## Peripheral surface recombination limit on the gain of a 4H-SiC BJT

### Statement

An npn transistor has emitter area $A$, emitter perimeter $P$, base width $W_B$ and electron diffusion coefficient $D_n$ in the base. Electrons recombine with surface velocity $s$ on the base surface beside the emitter, over an effective length $L_s$. The common-emitter gain $\beta=I_C/I_B$, with both currents taken as magnitudes, obeys

$$\frac1\beta=\frac1{\beta_{\text{bulk}}}+m\,\frac PA,\qquad m=\frac{sL_sW_B}{D_n}.$$

Hence $\beta<\beta_{\text{per}}$, where $\beta_{\text{per}}=A/(mP)$ is the peripheral limit.

For four transistors with $x_i=P_i/A_i$ and $y_i=1/\beta_i$, the unweighted least-squares line $y=b+mx$ has

$$m=\sum_i c_iy_i,\quad b=\sum_i d_iy_i,\quad c_i=\frac{x_i-\bar x}{\sum_j(x_j-\bar x)^2},\quad d_i=\frac14-\bar x\,c_i .$$

If the gains have independent errors of equal relative standard deviation $u$, then to first order

$$\sigma_m^2=u^2\sum_i c_i^2y_i^2,\qquad \sigma_b^2=u^2\sum_i d_i^2y_i^2,\qquad \sigma_{\beta_{\text{bulk}}}=\frac{\sigma_b}{b^2}.$$

**Premises.**

- The base is in low injection, and the excess electron density falls linearly from $n_0$ at the emitter to zero at the collector.
- $I_C$ is the current collected under the emitter.
- All base current other than the peripheral part is proportional to $An_0$.
- $s$, $L_s$, $W_B$, $D_n$ and $\beta_{\text{bulk}}$ are common to all the transistors.

### Problem

A model 4H-SiC power BJT has many identical emitter fingers, each 40 µm wide and 1 mm long. Three test transistors on the same wafer differ from it in finger width alone. The gains below are made up for this exercise and rounded as readings are.

| Finger width (µm) | Gain $\beta$ |
|---|---|
| 10 | 33.5 |
| 20 | 48.8 |
| 40 | 66.4 |
| 80 | 78.0 |

Each gain has an independent relative standard deviation $u$ = 2 %, rounding included. The base width is read as 0.80 µm with a relative standard deviation of 5 %. The diffusion coefficient is assumed to be 5 cm²/s, with an assumed relative standard deviation of 10 %.

Find $\beta_{\text{bulk}}$, the product $sL_s$ and the peripheral limit of the power BJT, each with its standard deviation. Then find $s$ for an assumed $L_s$ of 0.5 µm.

### Proof of the gain law

The linear profile has slope $-n_0/W_B$, so diffusion gives

$$I_C=\frac{qAD_nn_0}{W_B}.$$

Let $n(r)$ be the excess density on the base surface at distance $r$ from the emitter edge, with $n(0)=n_0$. Define $L_s=\frac1{n_0}\int_0^\infty n(r)\,dr$. Counting the strip area as $P\,dr$, the peripheral base current is

$$I_{\text{per}}=qsP\int_0^\infty n(r)\,dr=qsL_sPn_0 .$$

The ratio $I_{\text{per}}/I_C$ is $sL_sW_BP/(D_nA)$. The remaining base current and $I_C$ are both proportional to $An_0$, so their ratio is a constant, $1/\beta_{\text{bulk}}$. Adding the two ratios gives the law. Since $1/\beta_{\text{bulk}}>0$, it follows that $1/\beta>mP/A$, which is the limit.

### Proof of the estimators and their errors

Setting the derivatives of $\sum_i(y_i-b-mx_i)^2$ with respect to $b$ and $m$ to zero gives

$$b=\bar y-m\bar x,\qquad \sum_i(x_i-\bar x)(y_i-b-mx_i)=0 .$$

Because $\sum_i(x_i-\bar x)=0$, the second equation yields $m=\sum_ic_iy_i$. The first then yields $b=\sum_id_iy_i$.

From $y=1/\beta$ follows $dy=-d\beta/\beta^2$, so $\sigma_{y_i}=uy_i$. Independent errors add in quadrature with the coefficients $c_i$ or $d_i$. From $\beta_{\text{bulk}}=1/b$ follows $\sigma_{\beta_{\text{bulk}}}=\sigma_b/b^2$.

The product $sL_s=mD_n/W_B$ contains three independently determined factors, each to the power $\pm1$. To first order,

$$\left(\frac{\sigma_{sL_s}}{sL_s}\right)^2=\left(\frac{\sigma_m}{m}\right)^2+\left(\frac{\sigma_{D_n}}{D_n}\right)^2+\left(\frac{\sigma_{W_B}}{W_B}\right)^2 .$$

The limit $\beta_{\text{per}}=1/(mx)$ has relative standard deviation $\sigma_m/m$.

### Solution

A finger of width $w$ and length $\ell$ has $P/A=2(w+\ell)/(w\ell)=2/w+2/\ell$. Identical fingers in parallel leave this ratio unchanged. The four values, in table order, are 2020, 1020, 520 and 270 cm⁻¹.

The fit gives:

- **Slope:** $m$ = 97.9 nm, with standard deviation 3.7 nm.
- **Intercept:** $b$ = 0.0102, with standard deviation 3.0 × 10⁻⁴.
- **Bulk gain:** $\beta_{\text{bulk}}$ = 98.2, with standard deviation 2.9.
- **Surface product:** $sL_s$ = 0.612 cm²/s, with standard deviation 0.072 cm²/s.
- **Peripheral limit of the power BJT:** $\beta_{\text{per}}$ = 196 with standard deviation 7.5.

Each residual $y_i-b-mx_i$ is smaller in magnitude than $\sigma_{y_i}$, so the readings agree with the line at that level.

The four reciprocal gains lie close to the fitted line $b+mP/A$, plotted here against $P/A$ for fingers 1 mm long. The horizontal line marks the bulk part $b$, and the height of the fitted line above it is the peripheral part $mP/A$. Among the four transistors, only the one with the narrowest fingers has a peripheral part larger than the bulk part.

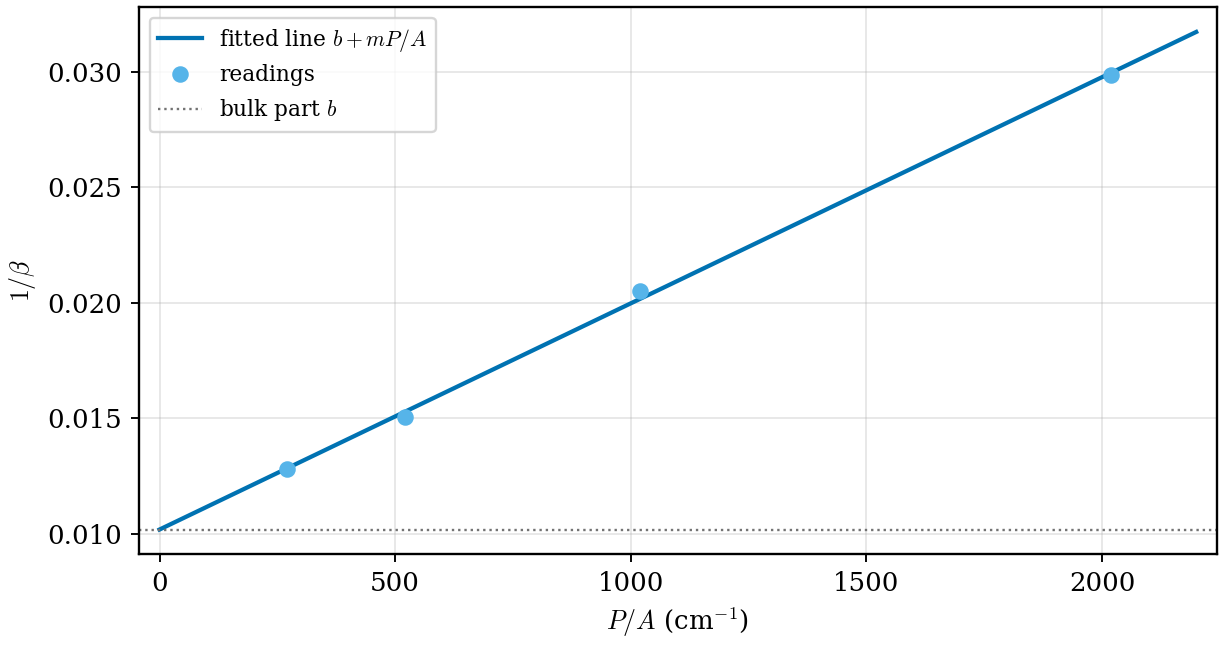

The gains fix $m$ but not its separate factors. With the assumed $L_s$ held fixed, $s$ = 1.22 × 10⁴ cm/s, with standard deviation 1400 cm/s. This value and $sL_s$ belong to the model, since they rest on assumed parameters.

For the power BJT, $\beta_{\text{bulk}}<\beta_{\text{per}}$. The bulk part of its base current therefore exceeds the peripheral part, and removing surface recombination would raise the fitted gain from 65.5 to 98.2.